\section{Current scaling of the Berg hysteresis curve}

For a chromium target sputtered in argon and nitrogen, the Berg model relates three steady quantities: the nitrogen flow $Q$, the nitrogen pressure $p$ and the ion flux density $j$ at the target. If yields, sticking coefficients, geometry, gas temperature and pumping speed stay fixed, then
\begin{equation}
\frac{Q}{j}=\Phi\!\left(\frac{p}{j}\right),
\end{equation}
with one function $\Phi$ for all $j$. The flows at the folds of the curve are therefore proportional to $j$, and the pumping speed at which the folds vanish does not depend on $j$.

\subsection{Premises and conventions}

\begin{enumerate}
\item Singly charged argon ions strike the target area $A_t$ uniformly, with $j$ ions per area and time. The ion current is $I=e\,j A_t$.
\item A fraction $\theta_t$ of the target surface is the compound CrN and the rest is Cr. One ion removes $Y_m$ Cr atoms from the metal part, or $Y_c$ units of CrN from the compound part. Neither yield depends on $j$ or $p$.
\item All sputtered material lands uniformly on a collecting area $A_c$, whose compound fraction is $\theta_c$. CrN arrives as a unit and returns no nitrogen to the gas.
\item An N$_2$ molecule that hits metal is bound with probability $\alpha_t$ on the target and $\alpha_c$ on the collecting area. Compound binds none. A bound molecule turns two Cr sites into CrN.
\item No nitrogen is implanted, and nitrogen ions are left out.
\item The gas is ideal and well mixed, at temperature $T$. The pump removes a volume $S$ per time, with $S$ independent of $p$.
\end{enumerate}

The flow $Q$ counts N$_2$ molecules per time, and $p$ is the partial pressure of N$_2$. All the parameters $Y_m,Y_c,\alpha_t,\alpha_c,A_t,A_c,S,T$ are positive.

\subsection{Gas flux to a wall}

Let $n=p/(k_BT)$ be the number density of N$_2$ and $m$ the mass of the molecule. The flux $F$ to a wall is $n$ times the mean of the velocity component towards the wall, taken over the Maxwell distribution:
\begin{equation}
F=n\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/(2k_BT)}\,dv=n\,w,
\qquad w=\sqrt{\frac{k_BT}{2\pi m}} .
\end{equation}
The pump removes $nS=FS/w$ molecules per time. At fixed $T$, the flux $F$ is proportional to $p$.

\subsection{The three steady balances}

\textbf{Target.} Per area and time, gas creates $2\alpha_tF(1-\theta_t)$ compound units, and ions remove $jY_c\theta_t$. In the steady state the two are equal:
\begin{equation}
2\alpha_tF(1-\theta_t)=jY_c\theta_t .
\end{equation}

\textbf{Collecting area.} Compound area grows where gas reacts with metal and where CrN lands on metal. It shrinks where Cr lands on compound. Cr on metal and CrN on compound change nothing. Since material from $A_t$ is spread over $A_c$, the sputtered fluxes carry the factor $A_t/A_c$:
\begin{equation}
2\alpha_cF(1-\theta_c)+jY_c\theta_t\frac{A_t}{A_c}(1-\theta_c)
=jY_m(1-\theta_t)\frac{A_t}{A_c}\,\theta_c .
\end{equation}

\textbf{Gas.} The supplied molecules are bound on the target, bound on the collecting area, or pumped:
\begin{equation}
Q=\alpha_tF(1-\theta_t)A_t+\alpha_cF(1-\theta_c)A_c+\frac{S}{w}F .
\end{equation}

The factor 2 appears in the surface balances because they count CrN units. It is absent from the gas balance because that counts molecules.

\subsection{Removing the ion flux from the equations}

Measure the gas flux against the removal of compound by ions, and define
\begin{equation}
x=\frac{2\alpha_tF}{jY_c},\qquad
r=\frac{Y_m}{Y_c},\qquad
b=\frac{\alpha_cA_c}{\alpha_tA_t},\qquad
s=\frac{S}{\alpha_tA_tw}.
\end{equation}
The ion flux enters $x$, while $r$, $b$ and $s$ do not contain it. Dividing the target balance by $jY_c$ gives $x(1-\theta_t)=\theta_t$, hence
\begin{equation}
\theta_t=\frac{x}{1+x},\qquad 1-\theta_t=\frac{1}{1+x}.
\end{equation}

Multiply the collecting balance by $A_c/(jY_cA_t)$. Its first coefficient becomes $2\alpha_cFA_c/(jY_cA_t)=bx$, so that
\begin{equation}
(bx+\theta_t)(1-\theta_c)=r(1-\theta_t)\theta_c .
\end{equation}
Insert $\theta_t$, multiply by $1+x$, and solve the linear equation for $\theta_c$:
\begin{equation}
1-\theta_c=\frac{r}{D(x)},\qquad D(x)=r+(1+b)x+bx^2 .
\end{equation}

Finally, divide the gas balance by $jA_tY_c/2$. The three terms become $x(1-\theta_t)$, $bx(1-\theta_c)$ and $sx$. Therefore
\begin{equation}
Q=\frac{jA_tY_c}{2}\,y(x),\qquad y(x)=h(x)+sx,\qquad
h(x)=\frac{x}{1+x}+\frac{brx}{D(x)} .
\end{equation}
The pressure follows from $p=k_BTF/w$:
\begin{equation}
p=\frac{k_BT\,Y_c}{2\alpha_tw}\;j\,x .
\end{equation}

\subsection{The scaling law}

The last two equations give $p/j$ as a constant times $x$, and $Q/j$ as a function of $x$ whose parameters do not contain $j$. Eliminating $x$ yields $Q/j=\Phi(p/j)$. If $(p,Q)$ is a steady point at ion flux $j$, then $(\lambda p,\lambda Q)$ is a steady point at $\lambda j$ for every $\lambda>0$. Both points have the same $x$, and therefore the same $\theta_t$ and $\theta_c$.

A fold is a local extremum of $Q$ as a function of $p$ at fixed $j$. Since $p$ is proportional to $x$, it is a local extremum of $y(x)$. Its position $x_i$ depends on $r$, $b$ and $s$ alone, so
\begin{equation}
Q_i=\frac{jA_tY_c}{2}\,y(x_i)\propto j,\qquad
p_i=\frac{k_BTY_c}{2\alpha_tw}\,j\,x_i\propto j .
\end{equation}

The slope of the curve does not change with the current at corresponding points:
\begin{equation}
\frac{dQ}{dp}=\frac{d(Q/j)}{d(p/j)}=\Phi'\!\left(\frac{p}{j}\right).
\end{equation}

\subsection{The critical pumping speed}

Differentiate $h$ with the quotient rule:
\begin{equation}
h'(x)=\frac{1}{(1+x)^2}+\frac{br\,(r-bx^2)}{D(x)^2}.
\end{equation}
Multiplication by the positive factor $(1+x)^2D^2$ turns this into a polynomial:
\begin{equation}
(1+x)^2D^2h'=B_0+B_1x+B_2x^2+B_3x^3+B_4x^4,
\end{equation}
with the coefficients
\begin{align}
B_0&=r^2(1+b), & B_1&=2r(1+b+br),\nonumber\\
B_2&=(1+b)^2+2br+br^2-b^2r, & B_3&=2b(1+b-br),\\
B_4&=b^2(1-r).\nonumber
\end{align}

Two cases follow.

\begin{itemize}
\item If $Y_m\le Y_c$, then $r\le1$. Here $B_4\ge0$ and $B_3\ge2b>0$. Also $B_2>0$, because $b^2r\le b^2<(1+b)^2$. Hence $h'>0$ for all $x\ge0$, and no pumping speed gives a fold.
\item If $Y_m>Y_c$, then $B_4<0$, so $h'$ is negative at large $x$. It tends to zero as $x\to\infty$, and $h'(0)=1+b>0$. The continuous function $-h'$ therefore reaches a positive maximum at some finite $x_c$.
\end{itemize}

In the second case define
\begin{equation}
s_c=\max_{x\ge0}\,[-h'(x)],\qquad S_c=s_c\,\alpha_tA_tw .
\end{equation}
For $S\ge S_c$ the slope $y'=h'+s$ is nowhere negative, and $Q$ has no falling part. For $0<S<S_c$ the slope is positive at $x=0$, negative at $x_c$ and positive at large $x$. The curve then has at least one maximum and one minimum. Thus $S_c$ is the critical pumping speed. It contains $r$, $b$, $\alpha_t$, $A_t$ and $w$, but not $j$.

\subsection{How many folds there are}

The fold condition $h'+s=0$ becomes a polynomial equation $\sum_{i=0}^{6}k_ix^i=0$ after multiplication by $(1+x)^2D^2$. The added part $s(1+x)^2D^2$ has positive coefficients, so $k_0,k_1,k_5,k_6$ are positive. Expanding $(1+x)D=r+(1+b+r)x+(1+2b)x^2+bx^3$ and squaring it gives
\begin{align}
k_2&=B_2+s\left[(1+b+r)^2+2r(1+2b)\right],\\
k_3&=B_3+2s\left[(1+b+r)(1+2b)+br\right].
\end{align}
Suppose that $k_2$ and $k_3$ are negative. The coefficients then change sign twice, whatever the sign of $k_4$. By Descartes' rule there are at most two positive roots, counted with multiplicity.

Both $k_2$ and $k_3$ increase with $s$. If they are negative at $s_c$, they are negative for every smaller $s$, and the curve has two folds for each $S$ with $0<S<S_c$. Call them $x_1<x_2$: the flow rises up to the maximum $Q_1$ at $x_1$, falls to the minimum $Q_2$ at $x_2$, and rises again. A flow between $Q_2$ and $Q_1$ has three steady states. A flow below $Q_2$ or above $Q_1$ has one.

The same rule confirms a numerical minimum of $h'$. At a stationary point of $h'$ with $s=-h'$, the polynomial has a double root. If the coefficients change sign twice, no further positive root exists. Then $h'+s$ is negative nowhere, and the minimum is global.

\subsection{Why the falling part cannot be held at constant flow}

Let both surfaces have $N_s$ sites per area, and let the gas volume be $V$. Away from the steady state, the balances become rate equations:
\begin{align}
\dot\theta_t&=\kappa_1\left[x(1-\theta_t)-\theta_t\right],\nonumber\\
\dot\theta_c&=\kappa_2\left[(bx+\theta_t)(1-\theta_c)-r(1-\theta_t)\theta_c\right],\\
\dot x&=\kappa_3\left[y_0-x(1-\theta_t)-bx(1-\theta_c)-sx\right],\nonumber
\end{align}
where $y_0=2Q/(jA_tY_c)$ and
\begin{equation}
\kappa_1=\frac{jY_c}{N_s},\qquad \kappa_2=\frac{jY_cA_t}{N_sA_c},\qquad \kappa_3=\frac{\alpha_tA_tw}{V}.
\end{equation}
The last rate follows from $V\dot n=(jA_tY_c/2)[\dots]$ with $n=jY_cx/(2\alpha_tw)$.

Let $M$ be the matrix of derivatives of the three brackets with respect to $(\theta_t,\theta_c,x)$, taken at a steady state. Add to its third column the first column times $d\theta_t/dx$ and the second times $d\theta_c/dx$, both along the steady curve. The determinant does not change. The first two entries of the new column vanish, because the surface brackets stay zero along that curve. The third entry becomes $-y'(x)$. The upper left block is triangular, so
\begin{equation}
\det M=-(1+x)\left[bx+\theta_t+r(1-\theta_t)\right]y'(x).
\end{equation}
The Jacobian of the rate equations has the determinant $\kappa_1\kappa_2\kappa_3\det M$. Where $y'<0$ this is positive. Three eigenvalues with negative real parts would have a negative product, so at least one eigenvalue has a real part that is not negative. As the determinant is not zero and a complex pair has a positive product, there is a positive real eigenvalue. The falling part is unstable at constant flow.

The rates $\kappa_1$ and $\kappa_2$ are proportional to $j$, while $\kappa_3$ is independent of it. The scaling law therefore covers the steady curve, whereas the ratio of gas and surface response times changes with the current.

\subsection{If the supply fixes the discharge current}

Let ions release $\gamma(\theta_t)$ electrons each, with $\gamma$ a function of target composition alone. The discharge current is $I_d=e\,jA_t\,[1+\gamma(\theta_t)]$, and at fixed $I_d$ the ion flux varies along the curve. Insert $j$ from this relation:
\begin{equation}
\frac{p}{I_d}=\frac{k_BTY_c}{2e\alpha_twA_t}\,\frac{x}{1+\gamma},\qquad
\frac{Q}{I_d}=\frac{Y_c}{2e}\,\frac{y(x)}{1+\gamma},
\end{equation}
where $\gamma$ is taken at $\theta_t=x/(1+x)$. The right-hand sides do not contain $I_d$. The steady curves thus scale with $I_d$ in the same way, and the critical pumping speed is independent of $I_d$. Its value follows from these two functions and not from the formula for $s_c$, which holds at fixed $j$.

\subsection{Illustration: a thin seed layer at low current}

Take a model Cr/N$_2$ system with $A_t=$ 40 cm$^2$, $A_c=$ 1500 cm$^2$, $S=$ 0.03 m$^3$/s, $T=$ 300 K and $m=$ 28.014 amu. The assumed yields are $Y_m=$ 1.2 and $Y_c=$ 0.3, and the assumed sticking coefficients are $\alpha_t=$ 0.3 and $\alpha_c=$ 0.3. All results below belong to this model. To grow a thin seed layer more slowly, the ion current is lowered from 0.2 A to 0.05 A. Flows are given in sccm, counted at 1 atm and 273.15 K.

The dimensionless parameters are $r=$ 4, $b=$ 37.5 and $s=$ 0.210. The maximum of $-h'$ lies at $x_c=$ 0.817 and gives $s_c=$ 0.559, hence
\begin{equation}
S_c=s_c\,\alpha_tA_tw=\text{0.0799 m}^3/\text{s}
\end{equation}
at both currents. At $s_c$ the coefficients are $k_2=$ −1890 and $k_3=$ −4580. Both are negative, so the maximum is global. The chosen $S$ is below $S_c$, and there are two folds, at $x_1=$ 0.462 and $x_2=$ 2.65.

\begin{center}
\begin{tabular}{lcc}
 & $I=$ 0.2 A & $I=$ 0.05 A\\
\hline
$Q_1$ (sccm) & 1.15 & 0.286\\
$Q_2$ (sccm) & 0.986 & 0.247\\
$p_1$ (mPa) & 2.51 & 0.628\\
$p_2$ (mPa) & 14.4 & 3.60\\
\end{tabular}
\end{center}

Let the nitrogen flow be 0.8 sccm. At the higher current this is below $Q_2$. The one steady state has $x=$ 0.0976 and a target compound fraction $\theta_t=$ 0.0889. If the current is lowered and the flow is left as it was, the flow exceeds $Q_1$. The one steady state now has $\theta_t=$ 0.969, and the target is mostly compound.

To keep the target composition, $Q/j$ must stay the same. The flow has to be lowered with the current, to 0.200 sccm. This is below the new $Q_2$, and $\theta_t$ is again 0.0889.

On which part of the steady curve does the system operate when the current is lowered, with and without a change of flow? The curves show $Q$ against $p$ at ion currents of 0.2 A and 0.05 A, with $S=$ 0.03 m$^3$/s and $T=$ 300 K held fixed, and the horizontal lines mark the flows of 0.8 sccm and 0.200 sccm. The unchanged flow meets the higher-current curve before its maximum but the lower-current curve only on the last rising part, whereas the lowered flow meets the lower-current curve before its maximum.

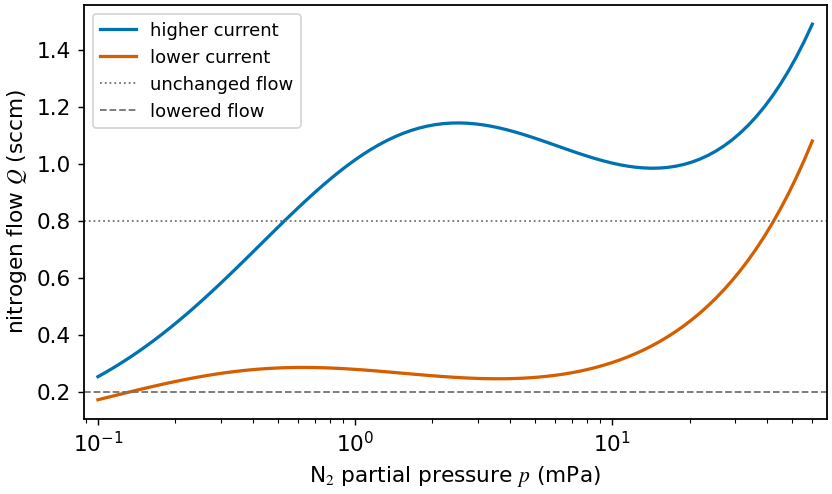

The arrival rate of Cr on the collecting area, counting both Cr atoms and CrN units, is
\begin{equation}
\Gamma=j\,\frac{A_t}{A_c}\left[Y_m(1-\theta_t)+Y_c\theta_t\right].
\end{equation}
At fixed $\theta_t$ it is proportional to $j$. A seed layer with 100 Cr atoms per nm$^2$ takes 10.7 s at the higher current, and 42.9 s at the lower current with the lowered flow. The time grows by the ratio of the currents, while the composition of target and collecting surface stays the same.